\section*{Oxygen radicals in a deep hole: density and oxide at the base}

Oxygen atoms enter a blind cylindrical hole in silicon through its mouth and are lost on its walls and base. The atom density therefore falls with depth, and the oxide grown by the atoms becomes thinner towards the base. This guide derives the ratio of the density at the base to the density at the mouth, and from it the ratio of the oxide thicknesses. At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The hole has diameter $d$ and depth $h$. The coordinate $z$ runs along the axis from the mouth, $z=0$, to the base, $z=h$. A positive flux points towards the base. The derivation uses six premises.

\begin{enumerate}
\item \textbf{Geometry.} The hole is straight and circular with a flat base. The growing oxide leaves $d$ and $h$ unchanged.
\item \textbf{Free-molecular gas.} Atoms fly from surface to surface without gas-phase collisions or reactions. Their speeds are Maxwellian at one uniform temperature, with mean speed $\bar v$.
\item \textbf{Surfaces.} Each impact removes the atom with probability $g\ll 1$. This probability is the same on walls and base and does not change as the oxide grows. A surviving atom leaves diffusely: its direction follows the cosine law and its speed follows the distribution of a Maxwellian flux. The surfaces supply no other atoms.
\item \textbf{Local transport.} At each depth, the flux is taken to be the one that the local density gradient would drive in a long tube without loss. The impact rate on the wall or base is taken from the local density as in a uniform gas. Loss then enters through the particle balance.
\item \textbf{Steady supply.} The density in the mouth plane has the constant value $n(0)=n_{\rm t}$, and the density profile is steady throughout the exposure.
\item \textbf{Oxide growth.} A fixed fraction $f$ of the lost atoms enters the oxide, with the same $f$ on all surfaces. The surfaces start bare, and no other species oxidises them.
\end{enumerate}

Premise 4 turns a problem of individual flights into a diffusion problem. Its diffusion coefficient still has to be found from the flights themselves, which is the task of Sections 2 to 4.

\subsection*{2. How often does an atom hit a surface?}

In a uniform gas of density $n$, directions are isotropic. The fraction of atoms moving within a solid angle $d\Omega$ is $d\Omega/4\pi$. If their direction makes an angle $\theta$ with the surface normal, they cross a unit area of the surface at the rate $n\bar v\cos\theta\,d\Omega/4\pi$.

\textbf{Predict.} Which directions must be summed to obtain the impact rate, and what is the result?

The sum runs over the hemisphere of directions that approach the surface:
\begin{equation}
\Gamma=\frac{n\bar v}{4\pi}\int_0^{2\pi}d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta
=\frac{n\bar v}{4\pi}\,(2\pi)\,\frac12=\frac{n\bar v}{4}.
\label{eq:impact}
\end{equation}
A fraction $g$ of these impacts removes an atom, so the loss rate per unit area is $g n\bar v/4$.

\subsection*{3. The gas inside a long tube without loss}

Let $E(z)$ be the number of atoms emitted by the wall per unit area and time. With the cosine law, the emission per unit solid angle, per unit area perpendicular to the ray, is $E/\pi$. Free flight conserves this quantity along the ray. To find the response to a gradient, take a linear emission profile in a long tube,
\begin{equation}
E(z)=E_0+E_1 z .
\label{eq:emission}
\end{equation}

Choose a point at depth $z$ and an atom passing it. From here to the end of Section 4, $\theta$ is the angle between the atom's velocity and the positive $z$ axis. Project the path onto the cross-section and let $s$ be the projected distance from the point back to the wall. The atom advanced by $s\cot\theta$ along the axis while it covered $s$ sideways, so it left the wall at
\begin{equation}
z'=z-s\cot\theta .
\label{eq:origin}
\end{equation}

\textbf{Predict.} Compare this atom with one whose axial velocity is reversed, so that $\theta$ becomes $\pi-\theta$. What is the mean emission rate at their two origins?

The second atom has the same $s$ but started at $z+s\cot\theta$. For the linear profile, the mean of the two emission rates is $E(z)$. This pairing has two consequences.

First, the two directions make the same angle with the wall normal. They therefore carry equal weight in the impact rate on the wall, and that rate is $E(z)$. The wall emits as many atoms as it receives, so the linear profile is a consistent steady state of a tube without loss.

Second, the pairing fixes the density. Density is obtained from the rate per perpendicular area by dividing by speed. In a Maxwellian flux, speeds are weighted by an additional factor $v$, so the mean of $1/v$ is
\begin{equation}
\left\langle \frac1v\right\rangle_{\rm flux}
=\frac{\int_0^\infty v^{-1}\,v\,F(v)\,dv}{\int_0^\infty v\,F(v)\,dv}=\frac1{\bar v},
\label{eq:invspeed}
\end{equation}
where $F(v)$ is the normalised speed distribution in the gas. Integration over all directions gives
\begin{equation}
n(z)=\frac1{\bar v}\,\frac{E(z)}{\pi}\,4\pi=\frac{4E(z)}{\bar v}.
\label{eq:density}
\end{equation}
The density is thus uniform over each cross-section, and $E=n\bar v/4$ agrees with the impact rate in Eq.~(\ref{eq:impact}). The slope of the emission profile is $E_1=(\bar v/4)\,dn/dz$.

\subsection*{4. From flights to a diffusion coefficient}

The net axial flux at the chosen point contains one additional factor $\cos\theta$, the projection of the unit area onto the ray:
\begin{equation}
j=\int\frac{E(z-s\cot\theta)}{\pi}\cos\theta\,d\Omega .
\label{eq:fluxstart}
\end{equation}

\textbf{Predict.} Which part of the linear profile survives this integral, and what sign will the flux have when the density rises with $z$?

The part $E(z)$ is the same for both axial directions, and the integral of $\cos\theta$ over the sphere is zero. The part proportional to the slope survives. With $d\Omega=\sin\theta\,d\theta\,d\varphi$, the factor $\sin\theta$ cancels the denominator of $\cot\theta$:
\begin{equation}
j=-\frac{\bar v}{4\pi}\frac{dn}{dz}
\int_0^{2\pi}s(\varphi)\,d\varphi\int_0^\pi\cos^2\theta\,d\theta
=-\frac{\bar v}{8}\frac{dn}{dz}\int_0^{2\pi}s(\varphi)\,d\varphi .
\label{eq:pointflux}
\end{equation}
The second form uses $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$. The minus sign says that atoms flow from high density to low density.

The distance $s$ depends on the position of the point in the cross-section. Particle balance needs the mean flux over the whole disk, so $s$ must be averaged.

\textbf{Predict.} For one fixed projected direction, how can the disk be divided so that the average becomes simple?

Divide it into chords parallel to that direction. Along a chord of length $\ell$, the distance back to the wall runs from $0$ to $\ell$, and its integral is $\ell^2/2$. A chord at distance $y$ from the centre has $\ell=2\sqrt{d^2/4-y^2}$. Hence
\begin{equation}
\int_{\rm disk}s\,dA=\int_{-d/2}^{d/2}2\left(\frac{d^2}{4}-y^2\right)dy
=\frac{d^3}{2}-\frac{d^3}{6}=\frac{d^3}{3}.
\label{eq:chord}
\end{equation}
Division by the disk area $\pi d^2/4$ gives the mean distance $4d/(3\pi)$. By symmetry this mean is the same for every $\varphi$, so the integral over $\varphi$ multiplies it by $2\pi$ and gives $8d/3$. The mean flux over the cross-section is
\begin{equation}
J=-\frac{\bar v}{8}\,\frac{8d}{3}\,\frac{dn}{dz}=-D\frac{dn}{dz},
\qquad D=\frac{d\,\bar v}{3}.
\label{eq:knudsen}
\end{equation}
This $D$ is the Knudsen diffusion coefficient of a long cylindrical tube with diffuse walls. By premise 4 it is now used at every depth of the hole.

\subsection*{5. Balance in a thin slice}

Consider the slice between $z$ and $z+dz$. Its cross-section has area $\pi d^2/4$, and its wall has area $\pi d\,dz$.

\textbf{Predict.} Write the steady balance of atoms for this slice before reading the next equation.

The inflow minus the outflow through the cross-sections equals the loss on the wall:
\begin{equation}
\frac{\pi d^2}{4}\,\bigl[J(z)-J(z+dz)\bigr]=\pi d\,dz\;\frac{g\,n\,\bar v}{4}.
\label{eq:slice}
\end{equation}
Dividing by $\pi d^2dz/4$ and letting $dz\to0$ gives
\begin{equation}
-\frac{dJ}{dz}=\frac{g\bar v}{d}\,n .
\label{eq:balance}
\end{equation}
Insert $J=-D\,dn/dz$ with $D=d\bar v/3$. The left side becomes $(d\bar v/3)\,d^2n/dz^2$, and the mean speed cancels:
\begin{equation}
\frac{d^2n}{dz^2}=k^2 n,\qquad k=\frac{\sqrt{3g}}{d}.
\label{eq:ode}
\end{equation}
The length $1/k=d/\sqrt{3g}$ sets the scale on which the density changes. A smaller loss probability makes it longer, and so does a wider hole.

\subsection*{6. What happens at the base?}

A second-order equation needs two conditions. The mouth supplies $n(0)=n_{\rm t}$.

\textbf{Predict.} Is the gradient at the base zero? Decide from the fate of the atoms that arrive there.

The gradient would vanish if the base returned every atom. Here the base removes atoms at the rate $gn\bar v/4$ per unit area, and the flux at $z=h$ must supply them:
\begin{equation}
-\frac{d\bar v}{3}\left.\frac{dn}{dz}\right|_{z=h}=\frac{g\bar v}{4}\,n(h)
\quad\Longrightarrow\quad
\left.\frac{dn}{dz}\right|_{z=h}=-\frac{3g}{4d}\,n(h).
\label{eq:base}
\end{equation}
The density still falls with $z$ when it reaches the base.

\subsection*{7. Solving from the base upwards}

The condition at the base relates the slope to the value there. It is therefore convenient to measure distance from the base, $\zeta=h-z$, and to write $n_{\rm b}=n(h)$. The second derivative keeps its form, while the first derivative changes sign:
\begin{equation}
\frac{d^2n}{d\zeta^2}=k^2n,\qquad
n\big|_{\zeta=0}=n_{\rm b},\qquad
\left.\frac{dn}{d\zeta}\right|_{\zeta=0}=\frac{3g}{4d}\,n_{\rm b}.
\label{eq:initial}
\end{equation}

\textbf{Predict.} Which pair of functions solves the equation and has simple values and slopes at $\zeta=0$?

The functions $\cosh k\zeta$ and $\sinh k\zeta$ do. The first has value 1 and slope 0 at the base; the second has value 0 and slope $k$. Write
\begin{equation}
n=n_{\rm b}\left[\cosh k\zeta+\beta\sinh k\zeta\right].
\label{eq:trial}
\end{equation}
The value at $\zeta=0$ is correct for any $\beta$. The slope there is $\beta k n_{\rm b}$, and comparison with Eq.~(\ref{eq:initial}) fixes
\begin{equation}
\beta=\frac{3g}{4dk}=\frac{3g}{4\sqrt{3g}}=\frac{\sqrt{3g}}{4}.
\label{eq:beta}
\end{equation}
A linear second-order equation with constant coefficients, such as this one, has a single solution for given value and slope at one point, so no other profile satisfies these conditions.

\subsection*{8. The penetration ratio}

At the mouth $\zeta=h$, and the argument of the hyperbolic functions becomes
\begin{equation}
u=kh=\sqrt{3g}\,\frac hd .
\label{eq:u}
\end{equation}
The condition $n(0)=n_{\rm t}$ then reads $n_{\rm t}=n_{\rm b}(\cosh u+\beta\sinh u)$, which gives
\begin{equation}
\boxed{\;\frac{n_{\rm b}}{n_{\rm t}}
=\frac{1}{\cosh u+\dfrac{\sqrt{3g}}{4}\,\sinh u}\;}
\label{eq:result}
\end{equation}

\textbf{Predict.} Two holes have the same $g$, but one is twice as wide and twice as deep as the other. How do their ratios compare?

They are equal, because the dimensions enter through $h/d$. The mean speed has dropped out as well. Within the model, temperature and atomic mass can change the ratio through $g$ but not through the speed of flight.

\subsection*{9. From atoms to oxide}

Let $N$ be the number of oxygen atoms per unit volume of oxide and $t$ the exposure time. By premise 6, a surface exposed to density $n$ collects $f g n\bar v t/4$ oxygen atoms per unit area. Its oxide thickness is
\begin{equation}
X=\frac{f\,g\,\bar v\,t}{4N}\,n .
\label{eq:thickness}
\end{equation}

\textbf{Predict.} Which factors remain when the thickness at the base is divided by the thickness on the sidewall at the mouth?

All factors except the density are common to both places. With $X_{\rm b}$ for the base and $X_{\rm t}$ for the sidewall at the mouth,
\begin{equation}
\frac{X_{\rm b}}{X_{\rm t}}=\frac{n_{\rm b}}{n_{\rm t}} .
\label{eq:oxide}
\end{equation}
The oxide ratio equals the penetration ratio because growth is proportional to the arrival rate under premise 6.

\subsection*{10. Two checks you can do by hand}

\textbf{Check 1: weak loss.} Suppose that $g$ is so small that the density is almost $n_{\rm t}$ everywhere.

\textbf{Predict.} Estimate the density drop from mouth to base without using hyperbolic functions.

To first order in $g$, the loss rates can be evaluated with $n=n_{\rm t}$. The flux at depth $z$ must supply the base and the wall below that depth:
\begin{equation}
J(z)\simeq\frac{g\bar v n_{\rm t}}{4}+\frac{g\bar v n_{\rm t}}{d}\,(h-z).
\label{eq:weakflux}
\end{equation}
The density drop is the integral of $J/D$ over the depth. With $D=d\bar v/3$,
\begin{equation}
\frac{n_{\rm t}-n_{\rm b}}{n_{\rm t}}\simeq
\frac{3g}{4}\,\frac hd+\frac{3g}{2}\left(\frac hd\right)^2 .
\label{eq:weak}
\end{equation}
Now expand Eq.~(\ref{eq:result}) to the same order. The terms are $\cosh u\simeq1+u^2/2$ and $\beta\sinh u\simeq\beta u$. Their contributions are $u^2/2=(3g/2)(h/d)^2$ and $\beta u=(3g/4)(h/d)$, so the two calculations agree. The linear term comes from the base and the quadratic term from the wall.

\textbf{Check 2: every atom accounted for.} Differentiating the profile gives the flux through the mouth and the flux into the base:
\begin{equation}
J(0)=Dk\,n_{\rm b}\,(\sinh u+\beta\cosh u),\qquad J(h)=Dk\,n_{\rm b}\,\beta .
\label{eq:ends}
\end{equation}
Integrating the wall loss over the depth gives
\begin{equation}
\frac{g\bar v}{d}\int_0^h n\,dz
=\frac{g\bar v}{dk}\,n_{\rm b}\,\bigl[\sinh u+\beta(\cosh u-1)\bigr].
\label{eq:wallloss}
\end{equation}
Since $Dk^2=g\bar v/d$, the prefactor is $Dk\,n_{\rm b}$, and the wall loss equals $J(0)-J(h)$. The share of the net inflow that is lost on the base is
\begin{equation}
S=\frac{J(h)}{J(0)}=\frac{\beta}{\sinh u+\beta\cosh u}.
\label{eq:share}
\end{equation}

\subsection*{11. Numerical illustration: an isolation via}

Take a blind isolation via in silicon with aspect ratio $h/d=8$ and loss probability $g=0.01$ on walls and base. The premises of Section 1 apply.

\textbf{Predict.} Will the base receive more or less than half of the atom density at the mouth? Compute $u$ first.

The two parameters of the profile are
\begin{equation}
u=\sqrt{3g}\,\frac hd=1.39,\qquad
\beta=\frac{\sqrt{3g}}{4}=0.0433.
\label{eq:numbers}
\end{equation}
The hyperbolic functions are $\cosh u=2.12$ and $\sinh u=1.87$. Equations~(\ref{eq:result}) and (\ref{eq:oxide}) then give
\begin{equation}
\frac{X_{\rm b}}{X_{\rm t}}=\frac{n_{\rm b}}{n_{\rm t}}=0.454.
\label{eq:answer}
\end{equation}
The base receives less than half of the mouth density. For an assumed oxide thickness of 5 nm on the sidewall at the mouth, the model gives 2.27 nm on the base.

The penetration ratio of Eq.~(\ref{eq:result}) is plotted against the aspect ratio $h/d$, with the loss probability held at $g=0.001$, $0.01$ and $0.1$ on walls and base. Each curve falls as the hole becomes deeper relative to its width, and a larger $g$ makes the fall steeper. At the aspect ratio of the via, marked by the vertical line, the base receives most of the mouth density for the smallest $g$ but almost none for the largest.

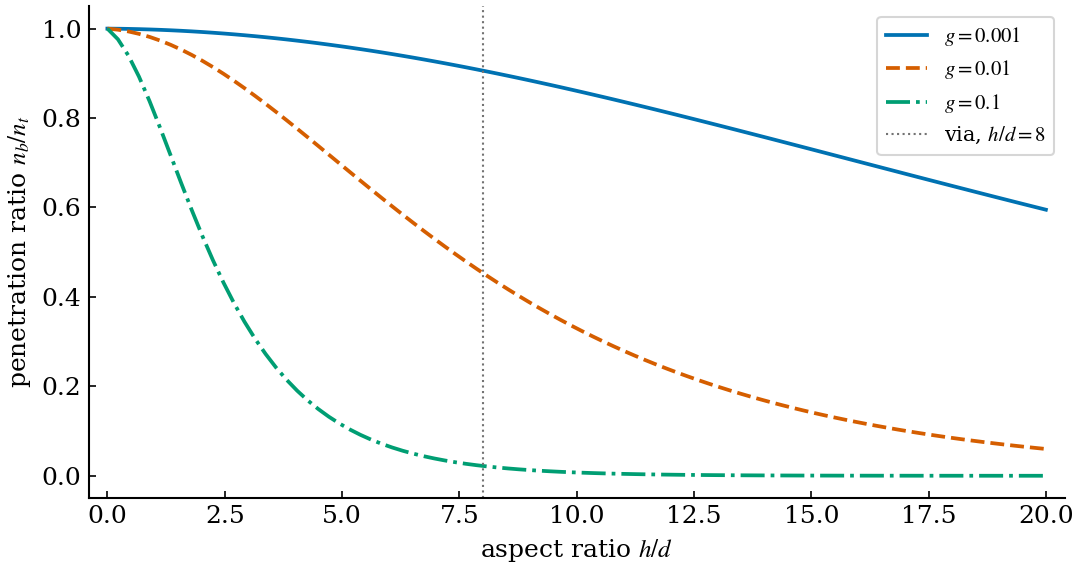

A base that returned every atom would have $\beta=0$ and the ratio $1/\cosh u=0.471$. Loss on the base thus lowers the ratio, but loss on the wall accounts for most of the drop from 1. The base takes 2.20 per cent of the net inflow, while it forms 3.03 per cent of the inner surface. Its share of the atoms is smaller than its share of the area because the density is lowest there.